Appendix: Measurement uncertainty relations for position and momentum and for a qubit

A.1 Premises and statement of the results

A state is a density operator ρ, a positive operator of unit trace on a separable Hilbert space. An observable F is a positive-operator-valued measure: it assigns a positive operator F(S) to each Borel set S of outcomes, is countably additive, and assigns the identity I to the set of all outcomes. In the state ρ the outcome lies in S with probability tr[ρF(S)], and this distribution is written ρ[F]. A self-adjoint operator such as Q defines a sharp observable through its spectral projections E_Q(S). Its distribution is written ρ[Q] and its second moment ⟨Q²⟩_ρ.

A joint measurement is any observable M whose outcomes are pairs of real numbers. Its marginals are M₁(X) = M(X × ℝ) and M₂(Y) = M(ℝ × Y). The first entry of the pair is reported as the value of one target observable and the second entry as the value of another.

Distributions on the real line are compared by the Wasserstein-2 distance. A coupling of μ and ν is a probability measure Γ on the plane whose marginals are μ and ν, and

W₂(μ, ν)² = inf ∫ (x − y)² Γ(dx dy),   (1)

where the infimum runs over all couplings and may be infinite. The distance W₂ obeys the triangle inequality, by the gluing lemma for couplings and Minkowski's inequality. If one of the measures is the point measure δ_x, the product measure is the unique coupling, so that

W₂(μ, δ_x)² = ∫ (y − x)² μ(dy).   (2)

The error of an observable F′ as a substitute for F is the distance in the worst case,

D(F, F′) = sup W₂(ρ[F], ρ[F′]),   (3)

with the supremum over all states ρ. It is a property of the two observables. For a joint measurement the supremum is taken separately for each marginal, so the two errors may be reached in different states.

The first Busch–Lahti–Werner relation concerns a particle on a line, with Hilbert space L²(ℝ), position Q and momentum P = −iħ d/dx. Put D_Q = D(E_Q, M₁) and D_P = D(E_P, M₂). For every joint measurement for which both errors are finite,

D_Q D_P ≥ ħ/2.   (4)

The second relation concerns a qubit. Let σ be the vector of Pauli matrices, let a and b be unit vectors, and let the targets be A(±) = (I ± a·σ)/2 and B(±) = (I ± b·σ)/2, with outcomes +1 and −1. Put D_A = D(A, M₁) and D_B = D(B, M₂). For every joint measurement whose two entries take the values ±1,

D_A² + D_B² ≥ √2 (|a + b| + |a − b| − 2).   (5)

A.2 Covariant phase-space observables

For a point z = (q, p) of phase space define the unitary displacement U(z) = exp[i(pQ − qP)/ħ]. It acts on a wave function χ and on its momentum wave function χ̃ as

(U(z)χ)(x) = exp[ip(x − q/2)/ħ] χ(x − q),
(U(z)χ)˜(k) = exp[−iq(k − p/2)/ħ] χ̃(k − p).   (6)

Hence U(z)QU(z)† = Q − q and U(z)PU(z)† = P − p, and U(z)U(z′) equals U(z + z′) up to a phase. For a density operator τ put

G(S) = (2πħ)⁻¹ ∫_S U(z) τ U(z)† dq dp.   (7)

The phases cancel in U(z)G(S)U(z)†, which therefore equals G(S + z). This property is covariance: displacing the state displaces the outcome distribution by the same amount. We call G the covariant observable generated by τ.

To find its marginals and verify its normalisation, take first pure states ρ = |ψ⟩⟨ψ| and τ = |χ⟩⟨χ|. By (6) the probability density of the outcome is

(2πħ)⁻¹ |∫ exp(−ipx/ħ) χ*(x − q) ψ(x) dx|².

At fixed q this is the squared modulus of the Fourier transform of χ*(x − q)ψ(x). Plancherel's theorem gives its integral over p, the density of the first entry:

∫ |χ(x − q)|² |ψ(x)|² dx.   (8)

A further integration over q gives 1, so G assigns the identity to the whole plane. Expression (8) is the density of a difference ξ − ζ of independent random variables, with ξ distributed as ρ[Q] and ζ as τ[Q]. The outcome distribution is linear in ρ and in τ, so the spectral decompositions of the two operators extend this statement to mixed states. The second line of (6) gives in the same way that the second entry is distributed as the difference of independent variables with distributions ρ[P] and τ[P].

A.3 Errors of a covariant observable and Kennard's inequality

Let ⟨Q²⟩_τ and ⟨P²⟩_τ be finite. The pair (ξ, ξ − ζ) is a coupling of ρ[Q] and ρ[G₁], and its mean squared difference is the mean of ζ². By (1), W₂(ρ[Q], ρ[G₁])² ≤ ⟨Q²⟩_τ in every state.

For the opposite inequality choose a state whose position distribution has mean 0 and standard deviation β. By (2), ρ[Q] lies at distance β from δ₀. By (2) and the independence of ξ and ζ, ρ[G₁] lies at distance √(β² + ⟨Q²⟩_τ) from δ₀. The triangle inequality gives

W₂(ρ[Q], ρ[G₁]) ≥ √(β² + ⟨Q²⟩_τ) − β.

Since β can be made arbitrarily small, the supremum (3) equals the upper bound. The same two steps apply to momentum, and therefore

D(E_Q, G₁)² = ⟨Q²⟩_τ,   D(E_P, G₂)² = ⟨P²⟩_τ.   (9)

The measurement errors of G are thus fixed by the second moments of a state, and these obey Kennard's inequality. To derive it, let χ be a unit vector with finite second moments and let κ be positive. An integration by parts, which expresses [Q, P] = iħ, gives

0 ≤ ‖(Q + iκP)χ‖² = ⟨Q²⟩_χ + κ²⟨P²⟩_χ − κħ.   (10)

Averaging over the eigenvectors of τ, with the eigenvalues as weights, gives the same inequality for τ. The moment ⟨P²⟩_τ is positive, because P has no normalisable eigenvector. We may therefore choose κ = ħ/(2⟨P²⟩_τ), which yields

⟨Q²⟩_τ ⟨P²⟩_τ ≥ ħ²/4.   (11)

Equations (9) and (11) prove (4) for the observables (7). The norm in (10) vanishes when xχ + κħ dχ/dx = 0, that is, for

χ(x) = (πκħ)^(−1/4) exp[−x²/(2κħ)].   (12)

This Gaussian has ⟨Q²⟩ = κħ/2 and ⟨P²⟩ = ħ/(2κ). The covariant observable it generates has D_Q D_P = ħ/2, and as κ varies it reaches every pair of positive errors with this product.

A.4 Reduction of an arbitrary joint measurement to a covariant one

Let M be any joint measurement with finite errors D_Q and D_P. We construct a state τ whose covariant observable has errors exceeding those of M by as little as we please. Fix a length ℓ. In this section positions are expressed in units of ℓ and momenta in units of ħ/ℓ, so that ħ = 1.

Step 1: an operator that treats position and momentum alike. For 0 < s < 1 let K be the integral operator with kernel

K(x, y) = π^(−1/2) exp[−(x − y)²/(4s) − s(x + y)²/4].   (13)

The kernel is real and symmetric, so K is self-adjoint. In the rotated coordinates x₊ = (x + y)/√2 and x₋ = (x − y)/√2 the exponent is −x₋²/(2s) − s x₊²/2. Consequently

tr K² = ∫∫ K(x, y)² dx dy = π⁻¹ √(πs) √(π/s) = 1.

The kernel of K in the momentum representation is

K̃(k, k′) = (2π)⁻¹ ∫∫ exp[−i(kx − k′y)] K(x, y) dx dy.

With k₊ = (k + k′)/√2 and k₋ = (k − k′)/√2 one has kx − k′y = k₊x₋ + k₋x₊, and the integral splits into two Gaussian Fourier transforms. The one over x₋ gives √s exp(−s k₊²/2), and the one over x₊ gives (1/√s) exp[−k₋²/(2s)]. Their product reproduces the exponential in (13), so K̃(k, k′) = K(k, k′): the operator has the same kernel in both representations.

Step 2: a family of localised states. Completing the square in y gives

K(x, y)² = f(x) g(y − tx),   (14)

where

t = (1 − s²)/(1 + s²),   ε² = s/(1 + s²),
f(x) = √(2/π) ε exp(−2ε²x²),
g(y) = (2πε²)^(−1/2) exp[−y²/(2ε²)].   (15)

Both f and g are probability densities. The function φ_x(y) = √g(y − tx) is therefore a unit vector, whose position distribution has mean tx and standard deviation ε. For a Borel set X the operator K E_Q(X) K has the kernel ∫_X K(y, x) K(x, y′) dx. Since K(x, y) = √f(x) φ_x(y), this means

K E_Q(X) K = ∫_X f(x) |φ_x⟩⟨φ_x| dx.   (16)

Step 3: the response of M to these states. Let ν_x be the distribution of the first entry of M in the state φ_x. By (3) it lies within distance D_Q of the position distribution of φ_x. By (2) that position distribution lies at distance ε from the point measure at tx. The triangle inequality, followed by (2) once more, gives for every x

∫ (q − tx)² ν_x(dq) ≤ (D_Q + ε)².   (17)

Step 4: the generating state. The operators K M(S) K are positive and of trace class, and μ(S) = tr[K M(S) K] is a probability measure on phase space because tr K² = 1. A positive operator of zero trace vanishes, so μ(S) = 0 implies K M(S) K = 0. The Radon–Nikodym theorem holds for measures of finite total trace with values in the positive trace-class operators on a separable Hilbert space. It supplies density operators τ_z, defined for μ-almost every z, such that

K M(S) K = ∫_S τ_z μ(dz).   (18)

Displace each τ_z by −z/t and average over z:

τ = ∫ U(z/t)† τ_z U(z/t) μ(dz).   (19)

As a mixture of density operators, τ is a density operator.

Step 5: its second moments. From U(z/t) Q U(z/t)† = Q − q/t it follows that

⟨Q²⟩_τ = ∫ tr[τ_z (Q − q/t)²] μ(dz).   (20)

Equation (18), the cyclic property of the trace and (16) give, for all Borel sets X and S,

∫_S tr[τ_z E_Q(X)] μ(dz) = tr[M(S) K E_Q(X) K] = ∫_X f(x) ⟨φ_x|M(S)|φ_x⟩ dx.   (21)

The first and last members agree on all product sets X × S, so they define the same probability measure for the pair (x, z). By the first member, (20) is the mean of (x − q/t)² in this measure. The function is nonnegative, so Tonelli's theorem allows the mean to be evaluated with the last member instead, integrating over z first. The function does not depend on p, and the integration over p replaces M by its marginal M₁. With (17) and the normalisation of f,

⟨Q²⟩_τ = t⁻² ∫ f(x) [∫ (q − tx)² ν_x(dq)] dx ≤ (D_Q + ε)²/t².   (22)

By Step 1, equations (14) to (16) hold in the momentum representation as well, with E_P in place of E_Q and with unit vectors whose momentum distribution has mean tk and standard deviation ε. Step 3 applies to these vectors with M₂ and D_P. The state (19) is unchanged, and U(z/t) P U(z/t)† = P − p/t. The argument that led to (22) therefore gives, for the same τ,

⟨P²⟩_τ ≤ (D_P + ε)²/t².   (23)

By (9), the covariant observable generated by τ has errors of at most (D_Q + ε)/t and (D_P + ε)/t. As s → 0, (15) gives ε → 0 and t → 1, so these upper bounds tend to the errors of M. This completes the reduction.

A.5 The position–momentum relation and its consequences

The moments (22) and (23) are finite, so Kennard's inequality (11) applies to τ. With the units restored it gives

(D_Q + εℓ)(D_P + εħ/ℓ) ≥ t²ħ/2   (24)

for every s between 0 and 1. The errors of M do not depend on s, and the limit s → 0 yields D_Q D_P ≥ ħ/2, which is (4). The Gaussian (12) shows that the constant cannot be increased. It also follows that if one error is zero the other is infinite, since a finite value would contradict (4).

The relation includes a trade-off between error and disturbance. Let an approximate position measurement be described by operators V_q with ∫ V_q†V_q dq = I. The outcome q has the density tr[V_q ρ V_q†], and the state after the measurement, averaged over outcomes, is ρ′ = ∫ V_q ρ V_q† dq. A subsequent sharp momentum measurement completes a joint measurement,

M(X × Y) = ∫_X V_q† E_P(Y) V_q dq.

Its first marginal is the approximate position measurement, and its second has the distribution ρ′[P]. Thus D_Q is the error of the position measurement, while D_P = sup W₂(ρ[P], ρ′[P]) is the worst-case disturbance of the momentum distribution. When both are finite, their product is at least ħ/2.

Equality is reached with V_q = χ(Q − q), where χ is the Gaussian (12). Acting on the plane wave (2πħ)^(−1/2) exp(ipx/ħ), this operator produces (2πħ)^(−1/2) U(z)χ up to a phase, by (6). The joint measurement is then the observable (7) with τ = |χ⟩⟨χ|.

A.6 Errors of a qubit measurement

Consider two distributions on the outcomes ±1 that give +1 the probabilities p₊ and p₊′. In a coupling, the points (+1, −1) and (−1, +1) each have squared difference 4, and the other two points contribute nothing to (1). The marginals require Γ(+, −) − Γ(−, +) = p₊ − p₊′, so the sum of these two weights is at least |p₊ − p₊′|. This value is reached by placing the weight min(p₊, p₊′) on (+1, +1), the weight min(1 − p₊, 1 − p₊′) on (−1, −1), and the remainder on one of the other two points. Hence

W₂² = 4 |p₊ − p₊′|.   (25)

A joint measurement whose entries take the values j, k = ±1 consists of four positive operators M(j, k), which sum to I. Expand them as

M(j, k) = m_jk I + w_jk·σ,   (26)

with real numbers m_jk and real vectors w_jk. The eigenvalues are m_jk ± |w_jk|, so positivity means |w_jk| ≤ m_jk. Normalisation means Σ m_jk = 1 and Σ w_jk = 0, where the sums run over both indexes. Define

c₀ = Σ j m_jk,   c = Σ j w_jk,   d₀ = Σ k m_jk,   d = Σ k w_jk.

The two operators of the first marginal have the sum I and the difference c₀I + c·σ, and likewise for the second marginal with d₀ and d. Therefore

M₁(±) = [I ± (c₀I + c·σ)]/2,   M₂(±) = [I ± (d₀I + d·σ)]/2.   (27)

A qubit state is ρ = (I + r·σ)/2, with a Bloch vector |r| ≤ 1. The target A gives p₊ = (1 + r·a)/2, and the marginal M₁ gives p₊′ = (1 + c₀ + r·c)/2. By (25) the squared distance is 2|r·(a − c) − c₀|, which is at most 2|a − c| + 2|c₀|. The maximum is reached by a unit vector r parallel or antiparallel to a − c, with the sign chosen so that the two terms add; if a = c, any r serves. The same holds for B, so

D_A² = 2|a − c| + 2|c₀|,   D_B² = 2|b − d| + 2|d₀|.   (28)

A.7 The qubit relation

The vectors c and d are constrained because they come from one joint measurement. The factor j + k vanishes for unequal indexes and j − k vanishes for equal ones, so

c + d = 2(w₊₊ − w₋₋),   c − d = 2(w₊₋ − w₋₊).

The triangle inequality for vectors, positivity and normalisation then give

|c + d| + |c − d| ≤ 2 Σ |w_jk| ≤ 2 Σ m_jk = 2.   (29)

Let θ be the angle between a and b. For θ = 0 or π the right side of (5) is zero and the relation holds, so take 0 < θ < π. Then |a + b| = 2 cos(θ/2) and |a − b| = 2 sin(θ/2) are both positive, and we define the unit vectors

u = (a + b)/|a + b|,   v = (a − b)/|a − b|.   (30)

They are orthogonal, because (a + b)·(a − b) = |a|² − |b|² = 0. Hence u + v and u − v both have length √2. For the targets, (30) gives

a·(u + v) + b·(u − v) = (a + b)·u + (a − b)·v = |a + b| + |a − b|.   (31)

For the marginals, a projection on a unit vector cannot exceed the length of the projected vector, and (29) gives

c·(u + v) + d·(u − v) = (c + d)·u + (c − d)·v ≤ 2.   (32)

Subtract (32) from (31), apply the Cauchy–Schwarz inequality to each term, and use (28):

|a + b| + |a − b| − 2 ≤ (a − c)·(u + v) + (b − d)·(u − v)
≤ √2 (|a − c| + |b − d|)
≤ (D_A² + D_B²)/√2.

Multiplication by √2 gives (5). Since [cos(θ/2) + sin(θ/2)]² = 1 + sin θ, its right side can be written

L(θ) = 2√2 [cos(θ/2) + sin(θ/2) − 1] = 2√2 [√(1 + sin θ) − 1].   (33)

The commutator of the targets is [a·σ, b·σ] = 2i(a × b)·σ, and |a × b| = sin θ. The bound is therefore zero for commuting targets and positive for all others. It is largest for perpendicular axes, where it equals 4 − 2√2.

A.8 A measurement that attains the qubit bound

Put λ = [1 + cos(θ/2) − sin(θ/2)]/2, which lies between 0 and 1. With probability λ, measure u·σ sharply and report its result for both entries. With probability 1 − λ, measure v·σ sharply and report its result for the first entry and the opposite value for the second. This procedure is the joint measurement

M(+, +) = λ(I + u·σ)/2,   M(−, −) = λ(I − u·σ)/2,
M(+, −) = (1 − λ)(I + v·σ)/2,   M(−, +) = (1 − λ)(I − v·σ)/2.   (34)

The four operators are positive and sum to I. Their marginals have c₀ = d₀ = 0 and

c = λu + (1 − λ)v,   d = λu − (1 − λ)v.   (35)

By (30), a = cos(θ/2) u + sin(θ/2) v and b = cos(θ/2) u − sin(θ/2) v. The choice of λ makes the differences cos(θ/2) − λ and sin(θ/2) − (1 − λ) equal, with the common value η = [cos(θ/2) + sin(θ/2) − 1]/2 > 0. Thus

a − c = η(u + v),   b − d = η(u − v).   (36)

Equation (28) gives D_A² = D_B² = 2√2 η = L(θ)/2. The sum equals L(θ), so the bound (5) is attained at every angle. By (36), the worst case for A is reached at the Bloch vector r_A = (u + v)/√2, and the worst case for B at r_B = (u − v)/√2.

The product of the qubit errors, in contrast, has no positive lower bound. Measure A sharply, with result j, and report k = j with probability (1 + cos θ)/2 and k = −j otherwise. This is the joint measurement M(j, k) = (1 + jk cos θ)A(j)/2, for which c₀ = d₀ = 0, c = a and d = a cos θ. Equation (28) gives D_A = 0 and D_B² = 2|b − a cos θ| = 2 sin θ. The product vanishes, and the sum of the squared errors is 2 sin θ.

How much is lost by measuring A sharply instead of sharing the error between the two targets? The figure shows D_A² + D_B² as a function of θ for this scheme and for the measurement (34), which attains the bound L(θ), so that no joint measurement whose entries take the values ±1 lies below the lower curve. The curves meet only for commuting targets, where both vanish, and both peak for perpendicular axes, where the sharp measurement of A gives 2 and the bound is 4 − 2√2 ≈ 1.17.

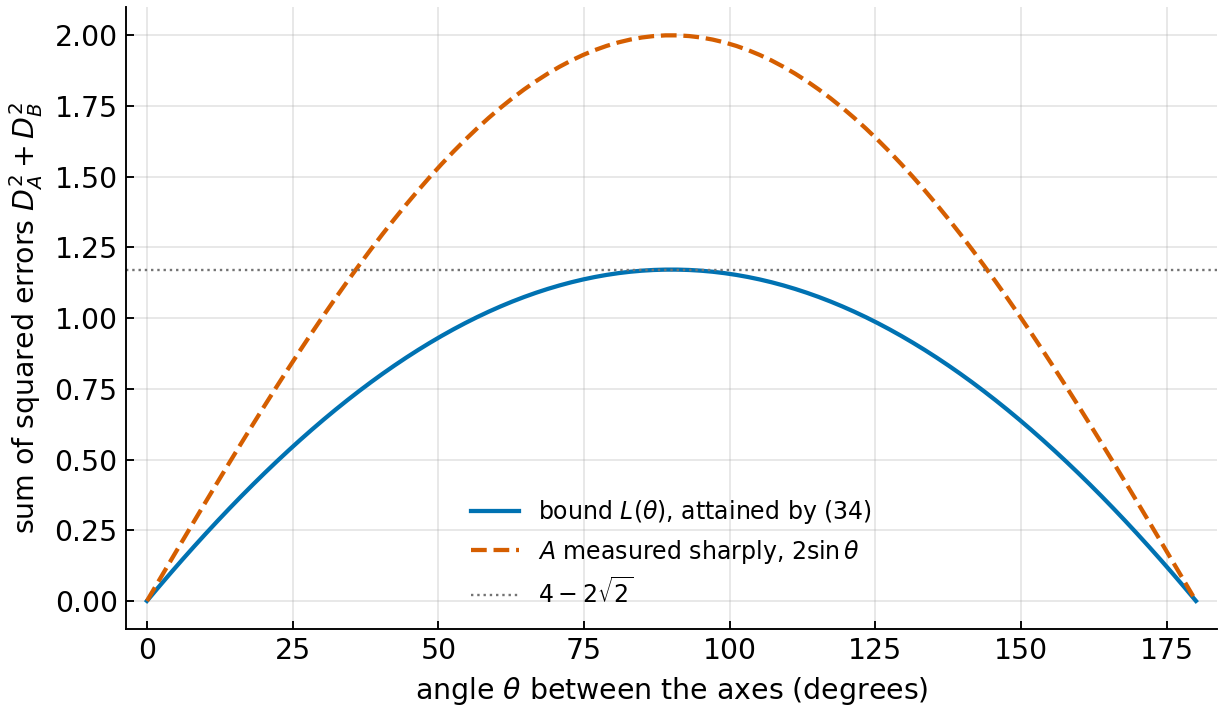

A.9 Numerical illustration: a Ca⁺ qubit

Take two internal levels of a Ca⁺ ion as the eigenstates of σ_z. The ion is modelled as a closed two-level system, and state preparation, rotations and the projective readout of σ_z are assumed to be free of error. The numbers below belong to this model and depend on the angle between the axes alone.

Write n(φ) = (sin φ, 0, cos φ), and choose a = n(0) and b = n(θ), with θ = 30°, 60° and 90°. A sharp measurement along n(φ) consists of a rotation of the Bloch vector by −φ about the y axis, followed by the readout. The measurement (34) uses the axis u = n(θ/2) with probability λ and the axis v = n(θ/2 − π/2) otherwise. Its errors are reached in the states r_A = n(θ/2 − π/4) and r_B = n(θ/2 + π/4).

In the state r_A, the probabilities of the result +1 for the sharp measurement of A and for the first entry of the joint measurement are

p₊ = [1 + cos(θ/2 − π/4)]/2,   p₊′ = (1 + 1/√2)/2.   (37)

The second is independent of θ, because (35) gives r_A·c = [λ + (1 − λ)]/√2. The same two probabilities apply to B and the second entry in the state r_B. By (25), D_A² = D_B² = 4(p₊ − p₊′). The table lists the errors obtained from these probabilities, the bound L(θ), and the sum 2 sin θ for the scheme that measures A sharply.

θ     λ        p₊       p₊′      D_A = D_B   D_A² + D_B²   L(θ)     2 sin θ
30°   0.8536   0.9330   0.8536   0.5638      0.6357        0.6357   1.0000
60°   0.6830   0.9830   0.8536   0.7195      1.0353        1.0353   1.7321
90°   0.5000   1.0000   0.8536   0.7654      1.1716        1.1716   2.0000

At each angle the measurement (34) meets the bound, while the scheme that measures A sharply has a larger sum. By (5), at least one of the two squared errors of any joint measurement whose entries take the values ±1 is L(θ)/2 or more, and by (25) this corresponds to a difference in probability of L(θ)/8 or more. For every such measurement on the model ion there is therefore a state in which one marginal misses the probability of its target by at least 0.0795 at 30°, 0.1294 at 60° and 0.1464 at 90°.